\section{When a phase diagram is single-valued}

A body of titanium, aluminium and nitrogen is held at temperature $T$ and pressure $P$. It exchanges nitrogen with N$_2$ gas of pressure $p$ through a wall that passes nitrogen alone, so $P$ can stay fixed while $p$ varies. The metal ratio
\begin{equation}
y=\frac{N_{\rm Al}}{N_{\rm Ti}+N_{\rm Al}}
\end{equation}
is fixed as well. We ask whether a diagram with axes $T$ and $\log_{10}p$ gives one answer at each point, and which choices of axes secure this for any system.

\subsection{Variables and rule}

$N_i$ counts atoms of element $i$, and the chemical potential $\mu_i$ is an energy per atom. The fundamental relation $U(S,V,N_{\rm Ti},N_{\rm Al},N_{\rm N})$ has the differential
\begin{equation}
dU=T\,dS-P\,dV+\sum_i\mu_i\,dN_i=\sum_k\phi_k\,dq_k .
\end{equation}
The conjugate pairs $(\phi_k,q_k)$ are $(T,S)$, $(-P,V)$ and $(\mu_i,N_i)$. With $C$ elements there are $C+2$ pairs, here five. Surface energies and external fields are left out, so $U$ and all $q_k$ scale with the size of the body.

The rule for choosing coordinates has three parts.
\begin{enumerate}
\item Take one variable from each pair. Let $I$ be the set of pairs that give their potential $\phi_k$, and $J$ the set of pairs that give their extensive variable $q_k$. $J$ must have at least one member.
\item Use the potentials of $I$ as they stand. From the $q_j$ of $J$ form ratios that contain no other extensive variable and that fix the $q_j$ up to a common positive factor.
\item Plot some of these coordinates and hold the others constant.
\end{enumerate}
There are $C+1$ coordinates, because one member of $J$ is spent on the size of the body. For the nitride body, $I$ contains $T$, $-P$ and $\mu_{\rm N}$, and $J$ contains $N_{\rm Ti}$ and $N_{\rm Al}$. The one ratio needed is $y$, since $N_{\rm Al}:N_{\rm Ti}=y:(1-y)$.

Label each point of the diagram with all phases that occur in some equilibrium state having those coordinates. We call the diagram \emph{true} if the phases of each label can be in equilibrium together. In a true diagram two different assemblages can share a point if they coexist there, as on a boundary, but two fields of incompatible phases cannot overlap. The claim is that the rule makes the diagram true.

\subsection{From chemical potential to nitrogen pressure}

For ideal N$_2$ gas with standard pressure $p^\circ=1$ bar,
\begin{equation}
\mu_{\rm N}=\tfrac12\mu^\circ_{{\rm N}_2}(T)+\tfrac12 k_BT\ln\frac{p}{p^\circ}.
\label{eq:gas}
\end{equation}
At fixed $T$ this rises steadily with $\log_{10}p$. Each point $(T,\log_{10}p)$ therefore corresponds to one point $(T,\mu_{\rm N})$ and the reverse. The change of axis bends the boundaries but creates no overlap, so the claim can be proved with $\mu_{\rm N}$ as the coordinate.

\section{First derivation: minimum of a partial Legendre transform}

\textbf{Step 1: find what is minimised.} Connect the body to a reservoir that exchanges the quantities $q_i$ with $i$ in $I$. The reservoir is so large that its potentials $\phi_i$ stay constant. The amounts $q_j$ with $j$ in $J$ remain in the body, where they may spread freely over its phases. By the minimum-energy principle, the equilibrium state has the lowest total energy among all states with the same total $S$, $V$ and $N_i$.

Let the body change by $\Delta U$ and $\Delta q_i$. The reservoir changes by $-\Delta q_i$, and its energy changes by $-\sum_I\phi_i\Delta q_i$. The total change is
\begin{equation}
\Delta U-\sum_{i\in I}\phi_i\,\Delta q_i=\Delta\Psi,\qquad
\Psi=U-\sum_{i\in I}\phi_i q_i .
\end{equation}
Equilibrium at given $\phi_I$ and $q_J$ is thus a minimum of the partial Legendre transform $\Psi$. For the nitride body,
\begin{equation}
\Psi=U-TS+PV-\mu_{\rm N}N_{\rm N}=G-\mu_{\rm N}N_{\rm N}.
\end{equation}

\textbf{Step 2: find the shape of the minimum.} Let $\Psi_{\min}(\phi_I;q_J)$ be the lowest value. Take equilibrium bodies with contents $q_J$ and $q_J'$ at the same $\phi_I$. Place a fraction $\lambda$ of the first beside a fraction $1-\lambda$ of the second. The pair is one possible state for the combined content, so
\begin{equation}
\Psi_{\min}(\lambda q_J+(1-\lambda)q_J')\le
\lambda\Psi_{\min}(q_J)+(1-\lambda)\Psi_{\min}(q_J').
\end{equation}
$\Psi_{\min}$ is convex in the extensive variables that were kept. In the potentials it is concave, because for each state $\Psi$ is linear in $\phi_I$, and the lowest of a set of linear functions is concave.

\textbf{Step 3: compare two states at one point.} Let states $A$ and $B$ both be in equilibrium at the same point of the diagram. Their potentials $\phi_I$ agree. Their ratios agree too, and by the rule these fix the $q_J$ up to a common factor. Rescale $B$ until every $q_j$ with $j$ in $J$ equals that of $A$. Both states now solve the same minimum problem, so
\begin{equation}
\Psi_A=\Psi_B=\Psi_{\min}.
\end{equation}

\textbf{Step 4: average them.} Place half of $A$ beside half of $B$. The content is again $q_J$, and
\begin{equation}
\tfrac12\Psi_A+\tfrac12\Psi_B=\Psi_{\min}.
\end{equation}
The combination is itself a minimum, hence an equilibrium state, and it contains the phases of $A$ and of $B$. For a label with finitely many phases, take one equilibrium state for each phase and average them all. The phases of the label then coexist, and the diagram is true.

What is unique is the minimum value and the label. The amounts of the phases need not be unique: if $A$ and $B$ differ, every mixture of them is a minimum too.

\section{Second derivation: two bodies tested against each other}

This route uses neither $\Psi$ nor its convexity. It starts from the entropy and treats all $C+2$ pairs alike.

\textbf{Step 1: test a body in foreign surroundings.} Let $A$ be a stable state with potentials $\phi_k^A$. Surround it with a large reservoir that has these same potentials, and let a second body $B$ form out of the reservoir. The reservoir gives up $U_B$, $V_B$ and $N_i^B$, so the total entropy changes by
\begin{equation}
\Delta S_{\rm tot}=S_B-\frac{U_B+P_AV_B-\sum_i\mu_i^AN_i^B}{T_A}
=-\frac{Y(B|A)}{T_A},
\end{equation}
where
\begin{equation}
Y(B|A)=U_B-\sum_k\phi_k^A q_k^B .
\end{equation}
If $Y(B|A)$ were negative, $B$ would form spontaneously and $A$ would not be stable. Hence $Y(B|A)\ge0$ for every $B$. Because $U$ scales with size, Euler's theorem gives $U_A=\sum_k\phi_k^Aq_k^A$, so $Y(A|A)=0$.

\textbf{Step 2: exchange the roles.} If $B$ is stable as well, $Y(A|B)\ge0$ and $U_B=\sum_k\phi_k^Bq_k^B$. Add the two tests and insert both Euler relations:
\begin{equation}
Y(B|A)+Y(A|B)=\sum_k(\phi_k^A-\phi_k^B)(q_k^A-q_k^B)\ge0 .
\label{eq:mono}
\end{equation}

\textbf{Step 3: apply the rule for the axes.} Let $A$ and $B$ lie at the same point of the diagram. For each pair in $I$ the potentials agree, so the first bracket is zero. For the pairs in $J$ the ratios agree, and one rescaling of $B$ makes all $q_j$ equal, so the second bracket is zero. Rescaling does not alter the potentials of $B$. Each product in (\ref{eq:mono}) has one vanishing factor, and the sum is zero.

\textbf{Step 4: conclude.} Two non-negative numbers with sum zero are both zero, so $Y(B|A)=0$. In surroundings with the potentials of $A$, the joint body $A+B$ has $Y=0$, the lowest value that Step 1 allows. The total entropy is then at its maximum, and $A$ and $B$ are in equilibrium together. Adding further states one by one brings in all phases of the label. The diagram is true.

\section{What each route assumes}

Both routes assume that energy, entropy, volume and amounts add up over the phases, that surfaces and external fields contribute nothing, that $T>0$, and that the states plotted are full equilibrium states. Both use the rule at the same place: one rescaling must equalise every extensive variable of $J$.

The first route assumes the minimum-energy principle and that a minimum of $\Psi$ exists. It needs reservoirs for the pairs in $I$ alone and assigns no potential to the pairs in $J$. For the nitride body it never mentions $\mu_{\rm Ti}$ or $\mu_{\rm Al}$.

The second route assumes the entropy principle and that each stable state has a complete set of potentials, uniform through its phases. It also takes stability to mean that no other body can form with a gain of entropy in surroundings with those potentials. In return it gives inequality (\ref{eq:mono}), which also compares states at different points.

\section{A worked diagram}

Take a model Ti--Al--N system with five phases of fixed composition: Ti, Al, TiAl$_3$, TiN and AlN. It has no liquid and no solid solution. Measure $\mu_{\rm Ti}$ and $\mu_{\rm Al}$ from the pure metals and $\mu_{\rm N}$ from half an N$_2$ molecule at $p^\circ$, all at the same $T$, and write $\mu$ for $\mu_{\rm N}$ on this scale. The shift changes $\Psi$ by an amount fixed by $T$, $P$, $N_{\rm Ti}$ and $N_{\rm Al}$, so it does not move the minimum. Equation (\ref{eq:gas}) becomes
\begin{equation}
\log_{10}\frac{p}{p^\circ}=\frac{2\mu}{k_BT\ln10}.
\end{equation}
The Gibbs energies of formation per formula unit are taken as $g=-h+sT$, with these assumed parameters:

\begin{tabular}{lcc}
phase & $h$ (eV) & $s$ (meV/K)\\ \hline
TiN & 3.4 & 1.0\\
AlN & 3.3 & 1.1\\
TiAl$_3$ & 1.5 & 0.2
\end{tabular}

Write $a$, $b$ and $c$ for $g$ of TiN, AlN and TiAl$_3$.

\subsection{A test for stability}

A phase whose formula unit holds $n_i$ atoms of element $i$ has the formation cost
\begin{equation}
D=g-n_{\rm Ti}\mu_{\rm Ti}-n_{\rm Al}\mu_{\rm Al}-n_{\rm N}\mu .
\end{equation}
Suppose values of $\mu_{\rm Ti}$ and $\mu_{\rm Al}$ exist for which the phases present have $D=0$ and all others have $D\ge0$. Summing $D$ over any collection of phases gives $\Psi\ge\mu_{\rm Ti}N_{\rm Ti}+\mu_{\rm Al}N_{\rm Al}$, with equality for the phases present. These phases therefore minimise $\Psi$.

\subsection{The three fields at $y=3/5$}

Define
\begin{equation}
\mu^*=\frac{a+3b-c}{4}.
\end{equation}
From 800 K to 1200 K the assumed parameters give $c<0$ and $a<b<\mu^*<a-c$. The differences are linear in $T$, so checking both ends is enough.

\textbf{Ti + TiAl$_3$.} Setting both costs to zero gives $\mu_{\rm Ti}=0$ and $\mu_{\rm Al}=c/3$. The other costs are $a-\mu$ for TiN, $-c/3$ for Al and $b-c/3-\mu$ for AlN. All are positive for $\mu<a$.

\textbf{TiN + TiAl$_3$.} Now $\mu_{\rm Ti}=a-\mu$ and $\mu_{\rm Al}=(c-a+\mu)/3$. The other costs are $\mu-a$ for Ti, $(a-c-\mu)/3$ for Al and $4(\mu^*-\mu)/3$ for AlN. All are positive for $a<\mu<\mu^*$.

\textbf{TiN + AlN.} Now $\mu_{\rm Ti}=a-\mu$ and $\mu_{\rm Al}=b-\mu$. The other costs are $\mu-a$ for Ti, $\mu-b$ for Al and $4(\mu-\mu^*)$ for TiAl$_3$. All are positive for $\mu>\mu^*$.

The three ranges of $\mu$ meet at $a$ and $\mu^*$ and do not overlap. The boundaries in the plotted variable are:

\begin{tabular}{ccc}
$T$ (K) & $\log_{10}(p/p^\circ)$ at $\mu=a$ & $\log_{10}(p/p^\circ)$ at $\mu=\mu^*$\\ \hline
800 & -32.8 & -26.8\\
1000 & -24.2 & -19.4\\
1200 & -18.5 & -14.4
\end{tabular}

\subsection{What happens on a boundary}

At $\mu=\mu^*$ the phases TiN, TiAl$_3$ and AlN all have zero cost. Let $f$ be the fraction of metal atoms in TiAl$_3$. The metal balance at $y=3/5$ puts $2/5-f/4$ of the metal atoms in TiN and $3/5-3f/4$ in AlN. Every $f$ from 0 to $4/5$ gives the same $\Psi$. The label is single-valued although the amounts are free, as the first derivation allows.

The nitrogen content per metal atom is 0 in the first field, $1/5$ in the second and 1 in the third. This order agrees with (\ref{eq:mono}): for equal $T$, $P$, $N_{\rm Ti}$ and $N_{\rm Al}$ it reads $\Delta\mu_{\rm N}\,\Delta N_{\rm N}\ge0$, so the nitrogen content cannot fall as $p$ rises.

Temperature $T$ runs from 800 K to 1200 K in the plot of the two boundaries, with $P$ and $y=3/5$ held fixed. Ti + TiAl$_3$ is stable below the lower curve, TiN + TiAl$_3$ between the curves and TiN + AlN above the upper one. Both boundaries rise with $T$ and do not cross, so the three fields stay separate.

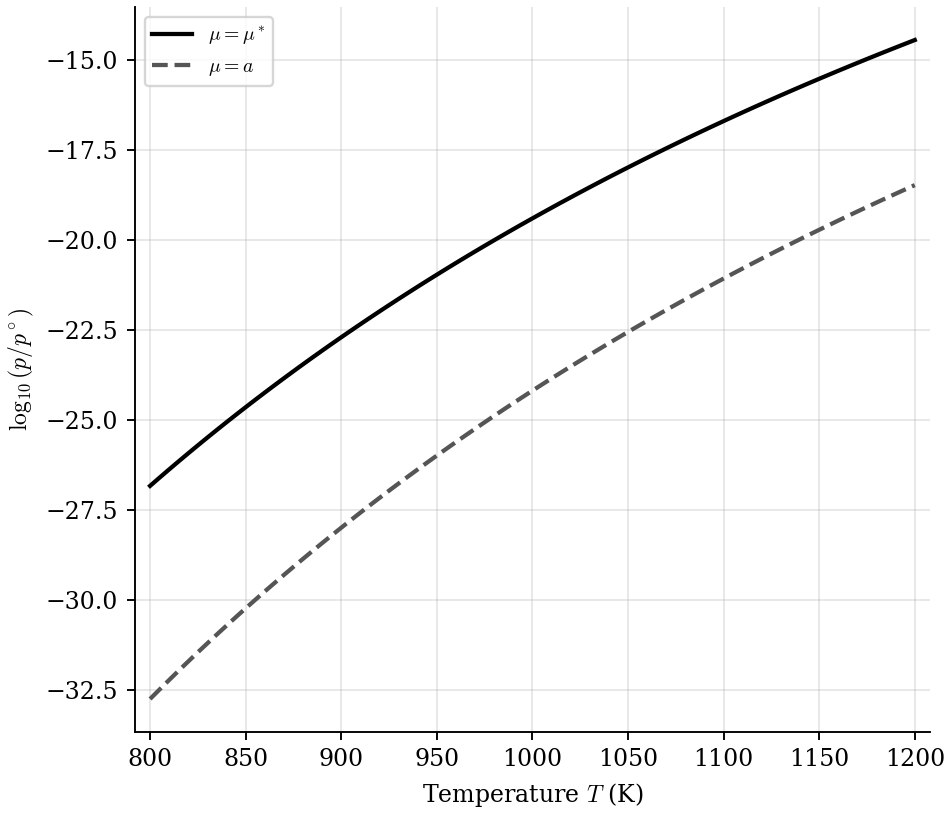

\section{How a wrong ratio makes fields overlap}

Replace $y$ by the atomic fraction that counts all atoms,
\begin{equation}
x=\frac{N_{\rm Al}}{N_{\rm Ti}+N_{\rm Al}+N_{\rm N}},
\end{equation}
and keep $T$ and $\log_{10}p$ as axes. The ratio now contains $N_{\rm N}$, whose conjugate potential is already in use. Fix $x=3/5$ and compare two bodies of ten atoms:

\begin{tabular}{lccccc}
body & content & Ti & Al & N & $y$\\ \hline
$A$ & TiN + 2 TiAl$_3$ & 3 & 6 & 1 & 2/3\\
$B$ & TiAl$_3$ + 3 AlN & 1 & 6 & 3 & 6/7
\end{tabular}

Both have $x=3/5$. Body $A$ is stable for $a<\mu<\mu^*$, as shown above. For body $B$ the zero costs give $\mu_{\rm Al}=b-\mu$ and $\mu_{\rm Ti}=c-3(b-\mu)$. The other costs are $\mu-b$ for Al, $4(\mu^*-\mu)$ for TiN and $4\mu^*-a-3\mu$ for Ti. All are positive for $b<\mu<\mu^*$.

Both bodies are therefore stable over the whole strip $b<\mu<\mu^*$. At 1000 K it runs from $\log_{10}(p/p^\circ)=$ -22.2 to -19.4. Inside it, AlN has a positive cost at the potentials of $A$, so $A$ and $B$ cannot coexist. Two fields lie on top of each other, and the diagram is not true.

Inequality (\ref{eq:mono}) shows which step has failed. The bodies agree in $T$, $P$, $\mu_{\rm N}$ and $N_{\rm Al}$, but not in $N_{\rm Ti}$. One product survives:
\begin{equation}
(\mu_{\rm Ti}^A-\mu_{\rm Ti}^B)(N_{\rm Ti}^A-N_{\rm Ti}^B)=8(\mu^*-\mu)>0 .
\end{equation}
At 1000 K and $\log_{10}(p/p^\circ)=$ −20.5 it amounts to 0.871 eV for the ten-atom bodies. With $y$ as the coordinate, one rescaling would equalise $N_{\rm Ti}$ and $N_{\rm Al}$ together, and this product would vanish.

\section{Exercises with solutions}

\textbf{1.} \emph{At fixed $T$ and $P$, may one plot $y$ against $z=N_{\rm N}/(N_{\rm Ti}+N_{\rm Al})$?}

Yes. Now $I$ contains $T$ and $-P$, and $J$ contains the three amounts. The ratios $y$ and $z$ fix $N_{\rm Ti}:N_{\rm Al}:N_{\rm N}=(1-y):y:z$. In the model at $y=3/5$, the boundary point $\mu=\mu^*$ opens into the three-phase range $1/5<z<1$, because $z=1-f$ there.

\textbf{2.} \emph{May one plot $T$ against $\log_{10}p$ at fixed $z$?}

The rule does not permit it, since $\mu_{\rm N}$ and $N_{\rm N}$ belong to one pair. The model shows an overlap at $z=1/5$. One body has one fifth of its metal atoms in TiN and the rest in TiAl$_3$. Another has one fifth in AlN and the rest in TiAl$_3$. Both have $z=1/5$, and both are stable for $b<\mu<\mu^*$.

\textbf{3.} \emph{How steep is the boundary between TiN + TiAl$_3$ and TiN + AlN?}

Write $\mu^*=-h^*+s^*T$ with $h^*=(h_{\rm TiN}+3h_{\rm AlN}-h_{{\rm TiAl}_3})/4$, and $s^*$ likewise. Then
\begin{equation}
\frac{d\log_{10}p}{dT}=\frac{d}{dT}\,\frac{2(s^*-h^*/T)}{k_B\ln10}=\frac{2h^*}{k_BT^2\ln10}.
\end{equation}
At 1000 K the model gives 0.0297 per kelvin. The slope is positive because $h^*>0$, so a hotter body needs a higher nitrogen pressure to cross into the TiN + AlN field.